**Photocurrent and occupied spectral function of a Hubbard pair: limits and scaling**

**1. Model and conventions**

Two equivalent dangling-bond orbitals at a silicon surface are treated as a two-site Hubbard model. One electron level sits on each site, t > 0 is the hopping energy and U > 0 the repulsion of two electrons on one site:

H = ε₀N − t Σ_σ (c₁σ†c₂σ + c₂σ†c₁σ) + U Σ_i n_i↑n_i↓.

The pair exchanges electrons with the substrate, which fixes the temperature T and the chemical potential μ. The exchange is taken as so weak that it gives the levels no width. The statistical weights are then p_n = exp(−K_n/τ)/Z, where K = H − μN and τ = k_BT. The choice μ = ε₀ + U/2 makes K symmetric between electrons and holes, so the mean electron number is 2. The energy ω is measured from μ, and f(ω) = 1/(exp(ω/τ) + 1). Spectra are given for one spin direction.

The numbers below use an assumed hopping t = 0.1 eV and an assumed repulsion U = 1 eV. They are results of this model.

**2. From the golden rule to f(ω)A(k,ω)**

A photon of energy hν lifts an electron into a plane wave of energy ε_p, whose wave vector has the component k along the pair axis. Four premises enter:

- The photoelectron state is empty before the absorption.
- The outgoing electron does not interact with the pair it leaves (sudden approximation).
- The two orbitals are translated copies of each other at distance d.
- The phase of the light is the same on both sites.

The sites then contribute equal amplitudes M₀ up to the phases exp(±ikd/2), and the light removes an electron through

c_k = [exp(ikd/2) c₁ + exp(−ikd/2) c₂]/√2.

The golden rule gives the rate into one photoelectron state:

I(k,ω) = (4π/ħ)|M₀|² A^<(k,ω), with ω = ε_p − hν − μ,

A^<(k,ω) = Σ_nm p_n |⟨m|c_k|n⟩|² δ(ω − K_n + K_m).

The factor 4π rather than 2π comes from the √2 in c_k. The addition spectrum A^> has the same matrix elements and the same delta functions, with p_m in place of p_n. On each line K_n − K_m = ω, so p_m = p_n exp(ω/τ) and A^> = exp(ω/τ)A^<. The sum A = A^< + A^> equals −(1/π) Im G_R by the Lehmann representation. Therefore

A^<(k,ω) = f(ω)A(k,ω), I(k,ω) = (4π/ħ)|M₀|² f(ω)A(k,ω).

Two sum rules follow. The anticommutator {c_k, c_k†} = 1 gives ∫A dω = 1. The definition of A^< gives ∫fA dω = ⟨c_k†c_k⟩ = n_k. The integrated current at fixed k is proportional to n_k if |M₀|² is constant over the lines.

The step p_m = p_n exp(ω/τ) compares states with different electron numbers, so it needs the grand-canonical weights. Section 4 shows what a fixed number does to it.

**3. Dimensional analysis**

The function A depends on ω, t, U, τ and the product kd. Four quantities are energies, and A is an inverse energy. Hence

t A(k,ω) = F(ω/t, U/t, τ/t, kd),

while n_k depends on U/t, τ/t and kd. If |M₀|² is constant over the lines and over k, the factor |M₀|²/ħ scales the whole current and has no influence on its shape. Below, u = U/t and x = t/τ.

**4. The spectrum in closed form**

The combinations c_± = (c₁ ± c₂)/√2 belong to the bonding orbital b and the antibonding orbital a. Reflection symmetry removes cross terms between them, so

A(k,ω) = cos²(kd/2) A₊(ω) + sin²(kd/2) A₋(ω).

Electron-hole symmetry gives A₋(ω) = A₊(−ω). With R = √(U² + 16t²), the values of K are:

- empty pair and four electrons: 0
- one electron in b, or three electrons b²a: −U/2 − t (two spin states each)
- one electron in a, or three electrons a²b: −U/2 + t (two spin states each)
- triplet ba: −U (states X₊, X₀, X₋)
- odd singlet ba, called Q: 0
- even singlets G and E: −(U + R)/2 and −(U − R)/2

The state G contains b² with probability C₊ and a² with probability C₋, and E contains them the other way round, where C_± = (1 ± 4t/R)/2. This follows from the 2 × 2 matrix with diagonal difference 4t and off-diagonal element U/2.

Removal of a spin-up electron from b has these transitions, with squared amplitudes in brackets:

- at ω = t − R/2: G → b↓ [C₊], a²b↑ → E [C₊]
- at ω = t + R/2: E → b↓ [C₋], a²b↑ → G [C₋]
- at ω = −t − U/2: b↑ → empty [1], X₊ → a↑ [1], X₀ → a↓ [1/2], b²a↑ → Q [1/2]
- at ω = −t + U/2: Q → a↓ [1/2], b²a↑ → X₀ [1/2], b²a↓ → X₋ [1], four electrons → a²b↓ [1]

Each transition enters A₊ with the factor p_n + p_m. With

z = 3 cosh(U/2τ) + 4 cosh(t/τ) + cosh(R/2τ), Z = 2 exp(U/2τ) z,

P = [cosh(R/2τ) + cosh(t/τ)]/z,

the sums are

A₊(ω) = P[C₊ δ(ω − t + R/2) + C₋ δ(ω − t − R/2)] + ½(1 − P)[δ(ω + t + U/2) + δ(ω + t − U/2)].

Thus P is the total weight of the lines that involve the even singlets. The mean of ω over A₊ is −t and the mean of ω² is t² + U²/4. The variance is therefore U²/4 at every temperature: heating moves weight between lines but leaves this width unchanged.

The occupation follows from f(ω) = ½[1 − tanh(ω/2τ)] and

tanh((α − β)/2) = (sinh α − sinh β)/(cosh α + cosh β).

The denominators cancel against the numerators of P and 1 − P. The result is

n_k = ½[1 + D cos(kd)],

D = [2 sinh(t/τ) + (4t/R) sinh(R/2τ)]/z.

The quantity D is the difference of the bonding and antibonding occupations. For small kd, n_k = ½(1 + D) − D(kd)²/4 + …, and at kd = π/2 it is ½ for all t, U and τ.

**Fixed electron number.** Suppose instead that the pair is closed and holds two electrons. At ω = t − R/2 removal starts from G with weight C₊p_G, and addition starts from E with weight C₊p_E. The removed fraction of the line is 1/(1 + exp(−R/τ)), whereas f(t − R/2) = 1/(1 + exp((t − R/2)/τ)). Equality would require R = R/2 − t, which is impossible for t > 0. The product fA thus belongs to the pair in exchange with a reservoir.

**5. Low temperature**

Two gaps above G control the approach to zero temperature:

J = (R − U)/2 to the triplet,

Δ = R/2 − t to the lowest states with one or three electrons.

For τ much smaller than both, z is dominated by ½exp(R/2τ), and

1 − P = 3[exp(−J/τ) + exp(−Δ/τ)] + …

D = (4t/R)[1 − 3 exp(−J/τ) − 4 exp(−Δ/τ)] + 2 exp(−Δ/τ) + …

Since Δ − J = U/2 − t, the two gaps cross at U = 2t. For U > 2t the leading correction to D is −(12t/R)exp(−J/τ), from spin excitation. For U < 2t it is −(16t/R − 2)exp(−Δ/τ), from charge excitation. At U = 2t the line at −t + U/2 also passes through the chemical potential.

At τ → 0 two lines of A₊ survive: the main line at t − R/2 with weight C₊ and the satellite at t + R/2 with weight C₋. The occupied part is the main line alone, so n₊ = C₊.

**6. Weak and strong repulsion**

**U ≪ t.** Expansion of the root gives R = 4t + U²/(8t) + …. At zero temperature the main line lies at −t − U²/(16t), and the satellite at 3t + U²/(16t) has weight

C₋ = U²/(64t²) + ….

Its distance of about 4t turns this small weight into the variance U²/4. At finite temperature the other two lines lie at −t ± U/2. They split linearly in U, and at leading order the weights follow from

P = (2 cosh x − 1)/[2(1 + cosh x)].

The occupation has a quadratic correction:

D = tanh(x/2) − u² B(x) + …

B(x) = [2 tanh(x/2)(6x² + x sinh 2x) − 2x cosh 2x + sinh 2x]/[64(1 + cosh x)²].

It comes from expanding numerator and denominator of D to order u². Its limits are B → 1/32 for x → ∞ and B → x³/48 for x → 0. The leading term tanh(x/2) has the asymptotes 1 and x/2, which meet at τ = t/2.

**U ≫ t.** Now

J = 4t²/U − 16t⁴/U³ + …, 4t/R = (4t/U)(1 − 8t²/U² + …).

At zero temperature the satellite weight approaches ½ as C₋ = ½ − 2t/U + …. The two regimes of C₋ are separated by U = 4t, where the two terms of R² are equal and C₋ = ½(1 − 1/√2) = 0.146.

The occupied lines of A₊ at t − R/2 and −t − U/2 are separated by 2t − J. This is U/2 − U²/(16t) + … for weak repulsion and 2t − 4t²/U + … for strong repulsion. The leading terms U/2 and 2t also meet at U = 4t.

**7. Temperature at strong repulsion**

**Spin crossover.** Let τ be much smaller than U/2 − t. All terms with cosh(t/τ) and sinh(t/τ) then drop out against exp(U/2τ), and

P = 1/[1 + 3 exp(−J/τ)], D = (4t/R)P.

The weight P falls from 1 to 1/4 as τ rises through J, because three triplet states compete with one singlet. It equals 1/2 at τ = J/ln 3. For J ≪ τ ≪ U the occupation difference has dropped from 4t/U to t/U.

**Charge crossover.** Let t be small at fixed U and τ. The numerator and denominator of D to leading order in t give, with y = U/2τ,

D = (t/U) g(y), g(y) = (y + sinh y)/(1 + cosh y).

For y → ∞, g → 1, which joins the plateau D = t/U. For y → 0, g → y, hence D = t/(2τ). The two asymptotes meet at τ = U/2.

Between them g has a maximum. Setting its derivative to zero gives y tanh(y/2) = 2. With y = 2η this reads η tanh η = 1, whose positive root is η = 1.1997. Writing g = tanh η + η(1 − tanh²η) and inserting tanh η = 1/η gives g = η. The maximum therefore lies at

τ = U/(4η) = 0.208 U, with D = η t/U.

For U/t → ∞, D thus changes direction twice on cooling. It rises to ηt/U, falls toward t/U, and rises again to 4t/U once τ drops below J. For a model ratio U/t = 100, the full expression gives DU/t = 1.200 at τ = U/(4η) and 1.006 at τ = 5 t.

**Order of limits.** The limit of DU/t for U/t → ∞ is 4 if τ → 0 is taken first and 1 if t → 0 is taken first at fixed τ ≪ U. The energy J, which vanishes with t, separates the two orders. At t = 0 itself the lines of A₊ merge in pairs at ±U/2 with weight ½ each, whatever the value of P.

The rise of DU/t from about 1 to about 4 on cooling moves to lower τ/U as U/t grows. The figure shows DU/t from the full expression against τ/U at fixed U/t = 10, 30 and 100, together with the limit g(U/2τ) for t → 0, which stays at 1 on cooling. The curve for U/t = 100 follows this limit through the maximum near τ = U/(4η) and leaves it only at the spin crossover.

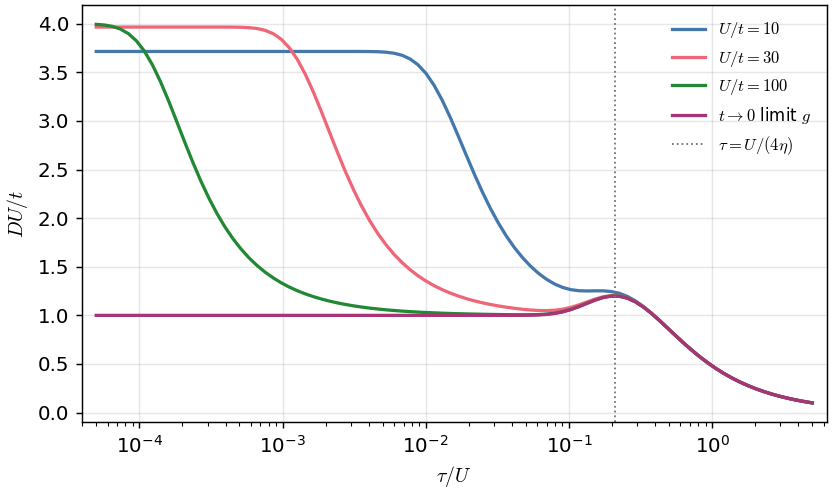

**8. High temperature**

For τ much larger than t and U, expansion of the hyperbolic functions gives

P = ¼ + 3t²/(16τ²) + …

D = (t/2τ)[1 − (2t² + U²)/(24τ²) + …].

The repulsion enters D in the relative order (U/τ)² and is absent from the leading correction to P. The occupation n_k, which is the integral of the occupied part fA, tends to ½ for every k. By the moments in section 4, A₊ keeps its mean −t and its variance U²/4.

**9. Numbers for the dangling-bond model**

The assumed parameters give U/t = 10, which lies above both crossover ratios 2 and 4. The derived energies are

R = 1.077 eV, J = 38.5 meV, Δ = 439 meV.

The two-term expansion of J gives 38.4 meV. The spin crossover P = 1/2 lies at T = 407 K. The asymptotes of the charge crossover meet at τ = U/2 = 0.500 eV.

Temperature dependence from the full expressions:

T (K) | τ/J | P | D | n_k at kd = 0 | n_k at kd = π
100 | 0.224 | 0.967 | 0.359 | 0.680 | 0.320
300 | 0.671 | 0.597 | 0.222 | 0.611 | 0.389
600 | 1.34 | 0.412 | 0.153 | 0.577 | 0.423

At zero temperature D = 4t/R = 0.371. At 300 K the strong-repulsion formula D = (4t/R)P with P = 1/[1 + 3 exp(−J/τ)] gives 0.222, in agreement with the table.

The occupied lines below μ at 300 K are:

kd | position | ω (eV) | weight in fA
0 | t − R/2 | −0.439 | 0.409
0 | −t − U/2 | −0.600 | 0.202
π | t − U/2 | −0.400 | 0.202
π | −t − R/2 | −0.639 | 0.188

For each kd the two weights add up to n_k, apart from the thermal tail of the lines above μ. At kd = 0 that tail is 3.8 × 10⁻⁸. The photocurrent at kd = 0 thus has two lines separated by 2t − J = 161 meV. At zero temperature the deeper one vanishes and the other has weight C₊ = 0.686.